# Mirror images with no plane between them: a wrong proof of Casimir attraction

## The bodies and the conventions

**Lecturer:** The attempt you have brought is wrong. It applies the Kenneth–Klich theorem to interleaved bodies and ends with a force of the wrong sign. To locate the fault we need the geometry and the conventions first.

**Student:** Two gold hemispherical shells close into a sphere along the $z$ axis. The flat rim of the lower shell, $A$, lies at $z=-a/2$, and that of the upper shell, $B$, at $z=+a/2$. Their mean radius is $R$ = 500 µm and their wall thickness is $t$ = 20 µm.

To hold the sphere shut I give each shell a catch, a flat coaxial gold ring of mean radius $\rho$ = 400 µm, radial width $w$ = 20 µm and thickness $b$ = 20 µm. The ring of $A$ rides ahead of its shell, with its lower face a height $h$ = 500 nm above the rim of $A$. Body $B$, shell and ring together, is the mirror image of body $A$ in the plane $z=0$. I assemble them with $0<a<2h$, so that each ring sits beyond the other and reaches into the opposite bowl. A gold support would meet its own mirror image at $z=0$, so I assume rigid supports with permittivity $\varepsilon=1$.

**Lecturer:** Take zero temperature and vacuum around the bodies. Let the material be non-magnetic, local and isotropic, with a susceptibility $\chi=\varepsilon(i\xi)-1$ that is positive and finite at every imaginary frequency $i\xi$ with $\xi>0$. Put $q=\xi/c$. A polarisation $\mathbf P$ produces the electric field $-\Gamma\mathbf P/\varepsilon_0$, where Maxwell's equations give, for wave vector $\mathbf K$,

$$\Gamma(\mathbf K)=\frac{q^2\,\mathbb 1+\mathbf K\mathbf K^{T}}{q^2+K^2}. \tag{1}$$

The eigenvalues are $1$ along $\mathbf K$ and $q^2/(q^2+K^2)$ across it, so $\Gamma$ is a positive operator. Write $\Gamma_{BA}$ for the part that carries sources in $A$ to points in $B$. The response of $A$ is $T_A=(\chi^{-1}+\Gamma_{AA})^{-1}$, which is positive and independent of $a$, and likewise for $B$. For bounded bodies that do not touch, the scattering formula gives the interaction energy

$$E(a)=\frac{\hbar}{2\pi}\int_0^\infty d\xi\,\ln\det(1-N),\qquad N=T_A\Gamma_{AB}T_B\Gamma_{BA}. \tag{2}$$

We call $N$ the round-trip operator. The force is $F=-dE/da$, so a negative $F$ closes the sphere and a positive $F$ opens it.

**Student:** For numbers I assume a model of the gold, the ideal mirror $\chi\to\infty$. I also take the gaps between the rims and between the rings to be much narrower than $t$, $w$, $b$ and the distance from a ring to the opposite shell. I keep the leading term in that limit, in which facing flat surfaces act as parallel plates.

**Lecturer:** Then every force we quote belongs to that model. A wave with lateral wave vector $\mathbf k$ decays along $z$ at the rate $\kappa=\sqrt{q^2+k^2}$. Between ideal mirrors with a gap $g>0$, each of its two polarisations has the round-trip eigenvalue $e^{-2\kappa g}$. Insert this in (2) for a facing area $S$, and use $dq\,d^2k\to2\pi\kappa^2d\kappa$. Expanding the logarithm and integrating term by term gives Casimir's result,

$$E_{\rm plates}=\frac{\hbar cS}{2\pi^2}\int_0^\infty\kappa^2\ln\left(1-e^{-2\kappa g}\right)d\kappa=-\frac{CS}{3g^3},\qquad C=\frac{\pi^2\hbar c}{240}. \tag{3}$$

The rims of the shells face each other over $S_s=2\pi Rt$ = 6.28 × 10⁴ µm², and the rings over $S_r=2\pi\rho w$ = 5.03 × 10⁴ µm².

## The wrong attempt

**Student:** Here are the four lines that you have marked as wrong.

> **Line 1.** Body $B$ is the mirror image of body $A$. The round-trip operator therefore takes the form $YY^\dagger$, with eigenvalues in $[0,1)$.
>
> **Line 2.** A wave passing from height $z_A$ in $A$ to height $z_B$ in $B$ carries the factor $e^{-\kappa s}$, with $s=z_B-z_A$. For every pair of points $ds/da=1$.
>
> **Line 3.** Every such factor falls as $a$ grows. So the eigenvalues fall, $E(a)$ rises, and the force is attractive at every $a$, whatever the shape.
>
> **Line 4.** The rims have $s=a$. The ring faces lie at $z_A=h-a/2$ and $z_B=a/2-h$, so they have $s=a-2h$. Putting each $s$ for $g$ in (3) and differentiating gives
>
> $$F_{\rm wrong}=-C\left[\frac{S_s}{a^4}+\frac{S_r}{(a-2h)^4}\right]. \tag{4}$$

At $a$ = 600 nm this is −3.18 nN, against −0.630 nN for shells without rings. I concluded that the catch multiplies the closing force by 5.05. The dimensions are right and the sign agrees with the theorem. What gives it away?

## The symptom

**Lecturer:** Evaluate the energy that you differentiated.

**Student:** It is

$$E_{\rm wrong}=-\frac C3\left[\frac{S_s}{a^3}+\frac{S_r}{(a-2h)^3}\right].$$

The second denominator is negative, and at the same separation the total comes to +2.14 × 10⁻¹⁶ J.

**Lecturer:** By your Line 1, each eigenvalue $\lambda$ of $N$ lies in $[0,1)$. Each $\ln(1-\lambda)$ in (2) is then zero or negative, and the energy cannot be positive. Your last line contradicts your first.

**Student:** I can add a constant to an energy without changing the force.

**Lecturer:** Equation (2) has already fixed the constant, since it gives zero when $N=0$. Besides, the contradiction shows up before any integration. Take a wave between the rings with $\kappa=1/(2h-a)$. Your round-trip eigenvalue $e^{-2\kappa s}$ is then 7.39. For negative $s$ the argument of the logarithm in (3) is negative at every $\kappa$, so the integral has no real value. You used its closed form outside its domain, and the fourth power in (4) concealed the sign of $s$.

For a second check, remove the shells and keep the rings. Their faces approach each other as $a$ increases towards $2h$. Your ring term resists that approach, so it describes two parallel mirrors that repel, while (3) says that they attract.

## The faulty line

**Student:** Then Line 1 must fail for my bodies, and the eigenvalues do exceed one.

**Lecturer:** Line 1 is true, and we can prove it. Let $\mathbf x$ be the lateral position, and define the reflection of a vector field by

$$(J\psi)(\mathbf x,z)=M\,\psi(\mathbf x,-z),\qquad M=\mathrm{diag}(1,1,-1).$$

The operator $J$ is Hermitian, has $J^2=1$, commutes with $\Gamma$ and exchanges the two bodies. Hence $T_B=JT_AJ$, and

$$W=J\Gamma_{BA}=\Gamma_{AB}J$$

is a Hermitian operator acting on fields in $A$. The round trip becomes $N=T_AWT_AW$, and a similarity transformation gives

$$T_A^{-1/2}NT_A^{1/2}=YY^\dagger=Y^2,\qquad Y=T_A^{1/2}\,W\,T_A^{1/2}. \tag{5}$$

The eigenvalues of $N$ are the squares of the real eigenvalues $y_n$ of $Y$.

**Student:** That makes them non-negative. What keeps them below one?

**Lecturer:** Take a nonzero field $\psi$ in $A$ and form the even and odd fields $\psi\pm J\psi$ on both bodies. The operator $\chi^{-1}+\Gamma$ is positive, and its expectation value in these fields is

$$2\,\langle\psi|\,T_A^{-1}\pm W\,|\psi\rangle>0.$$

Writing $\psi=T_A^{1/2}\phi$ turns this into $1\pm Y>0$. So $-1<y_n<1$, the eigenvalues $y_n^2$ lie in $[0,1)$, and $E$ cannot be positive. We used mirror symmetry and the absence of contact, and your bodies have both.

**Student:** If the energy is negative, and vanishes for bodies far apart, is that not attraction?

**Lecturer:** A negative function can have a slope of either sign. The slope comes from Line 2, and that is the faulty line. Transform (1) back to position space, doing the integral over $K_z$ by residues. For $z_B>z_A$ the contour closes above and encloses the pole at $K_z=+i\kappa$. For $z_B<z_A$ it closes below and encloses $K_z=-i\kappa$. With $\sigma=\mathrm{sgn}(z_B-z_A)$ and $z_B\ne z_A$,

$$\Gamma(\mathbf r_B,\mathbf r_A)=\int\frac{d^2k}{(2\pi)^2}\,e^{i\mathbf k\cdot(\mathbf x_B-\mathbf x_A)}\,\frac{e^{-\kappa|z_B-z_A|}}{2\kappa}\left(q^2\,\mathbb 1+\mathbf K_\sigma\mathbf K_\sigma^{T}\right), \tag{6}$$

where $\mathbf K_\sigma=\mathbf k+i\sigma\kappa\,\hat{\mathbf z}$. The exponent contains $|z_B-z_A|$, and you dropped the modulus. Dropping it for every pair of points requires all of $B$ to lie above all of $A$, which means that a plane separates them. On your rings $z_B-z_A\le a-2h<0$, so the modulus shrinks as $a$ grows.

**Student:** The bodies do not touch. Could I choose some other plane, a tilted one perhaps?

**Lecturer:** Body $A$ is symmetric about the $z$ axis and has points both above and below $z=0$. Its convex hull therefore contains the origin, and so does the hull of $B$. A plane that separated the bodies would separate their hulls, so there is no such plane in any orientation.

## The mended derivation

**Lecturer:** Add the missing premise. Let $A$, of any shape, lie wholly in $z\le-a/2$ with $a>0$, and let $B$ be its mirror image in $z=0$. Label the points of $A$ by their depth $\zeta=-a/2-z\ge0$, a coordinate that moves with the body. The image of a point at depth $\zeta$ lies above a point at depth $\zeta'$ by

$$z_B-z_A=a+\zeta+\zeta'>0.$$

Now $\sigma=+1$ for every pair, and the exponential in (6) factorises into $e^{-\kappa a}e^{-\kappa\zeta}e^{-\kappa\zeta'}$.

**Student:** That deals with the exponential. But the matrix in (6) has the $zz$ entry $q^2-\kappa^2=-k^2$, so it is not positive.

**Lecturer:** The kernel of $W$ is (6) multiplied by $M$, which reverses the third row. With the first lateral axis along $\mathbf k$,

$$M\left(q^2\,\mathbb 1+\mathbf K_+\mathbf K_+^{T}\right)=\begin{pmatrix}\kappa^2&0&i\kappa k\\0&q^2&0\\-i\kappa k&0&k^2\end{pmatrix}=v_1v_1^\dagger+v_2v_2^\dagger, \tag{7}$$

where $v_1=(0,q,0)^T$ and $v_2=(\kappa,0,-ik)^T$ are the two polarisations. Define fields in $A$ by $f_{\mathbf kp}=e^{i\mathbf k\cdot\mathbf x-\kappa\zeta}\,v_p$, for $p=1,2$. Then

$$W=\int\frac{d^2k}{(2\pi)^2}\,\frac{e^{-\kappa a}}{2\kappa}\sum_{p=1}^{2}|f_{\mathbf kp}\rangle\langle f_{\mathbf kp}|. \tag{8}$$

This is a sum of positive operators with positive weights. The fields $f_{\mathbf kp}$ do not depend on $a$, so differentiating with respect to $a$ multiplies each term by $-\kappa$. Since $\kappa\ge q$ and $T_A$ is independent of $a$,

$$Y\ge0,\qquad-\partial_aY\ge qY. \tag{9}$$

First-order perturbation theory now gives $dy_n/da\le-qy_n$. Every nonzero $y_n$ is positive and falls with $a$, and so does its square. That establishes Line 3 for separated bodies.

**Student:** The operators $Y$ and $\partial_aY$ need not commute. Can you still get the sign of the force?

**Lecturer:** The cyclic property of the trace takes care of the ordering. Write $\ln\det(1-Y^2)=\mathrm{tr}\ln(1-Y^2)$ in (2) and differentiate:

$$\frac{dE}{da}=\frac\hbar\pi\int_0^\infty d\xi\;\mathrm{tr}\left[\frac{Y}{1-Y^2}\,(-\partial_aY)\right]\ge\frac\hbar\pi\int_0^\infty d\xi\;q\sum_n\frac{y_n^2}{1-y_n^2}>0. \tag{10}$$

The first inequality follows from (9), because the trace of a product of two positive operators is non-negative. The second is strict because $W$ is not zero and $T_A$ is invertible.

This is the Kenneth–Klich theorem. A non-magnetic body with $\varepsilon(i\xi)>1$ that lies wholly on one side of a plane, in vacuum, is attracted by its mirror image in that plane, and $E(a)$ rises monotonically with the separation.

**Student:** Does that cover the shells without rings, even when they are about to close? Each shell has a vacuum energy of its own.

**Lecturer:** The shells move rigidly, so their separate energies do not depend on $a$ and contribute nothing to $F$. The equatorial plane separates them at every $a>0$. They therefore attract at every separation, for any radius and wall thickness, whichever positive $\chi$ describes the gold. That conclusion does not use the plate model.

**Student:** Then what becomes of (8) when I put the rings back?

**Lecturer:** For a field confined to the shell of $A$, the expectation value of $W$ is still given by (8) and falls with $a$. For a field confined to the ring of $A$, we have $a+\zeta+\zeta'<0$ and $\sigma=-1$. The vector $v_2$ turns into its complex conjugate, $e^{-\kappa\zeta}$ into $e^{+\kappa\zeta}$, and the weight $e^{-\kappa a}$ into $e^{+\kappa a}$. Differentiation now multiplies each term by $+\kappa$, so this expectation value rises with $a$. The operator $\partial_aY$ thus has expectation values of both signs, and (9) fails. The sign of the force has to come from a calculation.

## The size of the error

**Student:** So I use the positive gap $2h-a$ between the rings in (3). That gives

$$E=-\frac C3\left[\frac{S_s}{a^3}+\frac{S_r}{(2h-a)^3}\right],\qquad F=-C\left[\frac{S_s}{a^4}-\frac{S_r}{(2h-a)^4}\right]. \tag{11}$$

The energy at $a$ = 600 nm is now −4.66 × 10⁻¹⁶ J. The ring eigenvalues are $e^{-2\kappa(2h-a)}$, which are below one and rise with $a$.

**Lecturer:** Both symptoms have gone. Subtracting (11) from (4) gives the error,

$$F_{\rm wrong}-F=-\frac{2CS_r}{(2h-a)^4}, \tag{12}$$

whose magnitude is twice the force between the rings, because you counted that force with the sign reversed. For the ideal-mirror model of your gold shells the values are as follows, with all forces in nN.

| $a$ (nm) | Shells without rings | Wrong force (4) | Mended force (11) | Error (12) |
|---|---|---|---|---|
| 200 | −51.1 | −51.2 | −50.9 | −0.319 |
| 400 | −3.19 | −3.70 | −2.69 | −1.01 |
| 600 | −0.630 | −3.18 | +1.92 | −5.11 |
| 800 | −0.199 | −41.0 | +40.6 | −81.7 |

At your separation of 600 nm you predicted a closing force of 3.18 nN. The model gives an opening force of 1.92 nN.

**Student:** In the first row I am off by 0.627 percent. Is the argument not good enough there?

**Lecturer:** Let $\eta$ be the ratio of the magnitudes of the ring force and the rim force. Equations (11) and (12) give

$$\eta=\frac{S_r}{S_s}\left(\frac{a}{2h-a}\right)^4,\qquad\left|\frac{F_{\rm wrong}-F}{F}\right|=\frac{2\eta}{|1-\eta|}. \tag{13}$$

In the first row $\eta$ = 0.00313, so the rims dominate and hide a ring term whose sign is still wrong. At your separation $\eta$ = 4.05, and the error is 2.66 times the force itself. The total has the wrong sign wherever $\eta>1$, that is, for $a_*<a<2h$, with

$$a_*=\frac{2h}{1+(S_r/S_s)^{1/4}}. \tag{14}$$

For your dimensions $a_*$ = 514 nm.

**Student:** The force vanishes at $a_*$. Would the shells rest there?

**Lecturer:** The curvature of the energy is

$$\frac{d^2E}{da^2}=-4C\left[\frac{S_s}{a^5}+\frac{S_r}{(2h-a)^5}\right]<0,$$

so $a_*$ is a maximum and the equilibrium is unstable. Released from rest below $a_*$, the shells close into a sphere. Released above it, they move apart until the ring faces meet. Each pair of faces attracts throughout, but closing the gap between the rings opens the gap between the rims.

How far does your wrong force stray from the mended one as the shells move apart? The plot shows both against $a$, together with the force on shells without rings, in the ideal-mirror model with $h$ = 500 nm and your areas $S_s$ and $S_r$. The two curves lie on opposite sides of the one without rings and draw apart as the gap between the rings narrows: (4) stays negative throughout, while (11) crosses zero at $a_*$ = 514 nm and opens the sphere beyond it.

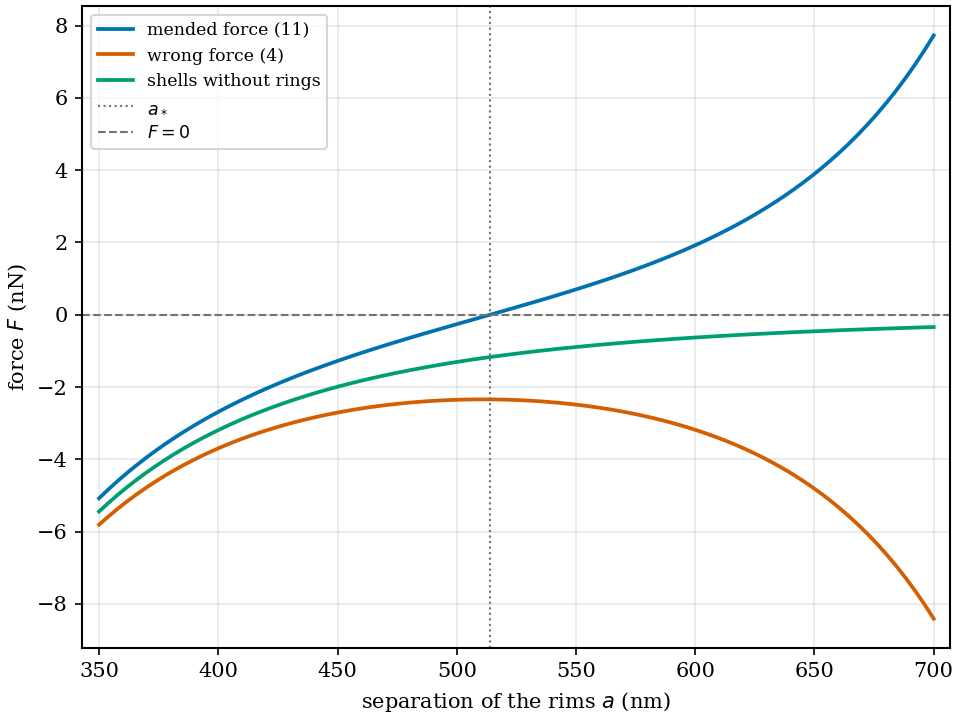

**Student:** Then to make the rings help, I should pull each one back until its leading face is flush with its own rim.

**Lecturer:** In that arrangement all of $A$ lies in $z\le-a/2$, the plane $z=0$ separates the bodies, and (10) applies. Both gaps equal $a$, so the plate model gives $F=-C(S_s+S_r)/a^4$. At $a$ = 600 nm this is −1.13 nN, and the force closes the sphere at every separation.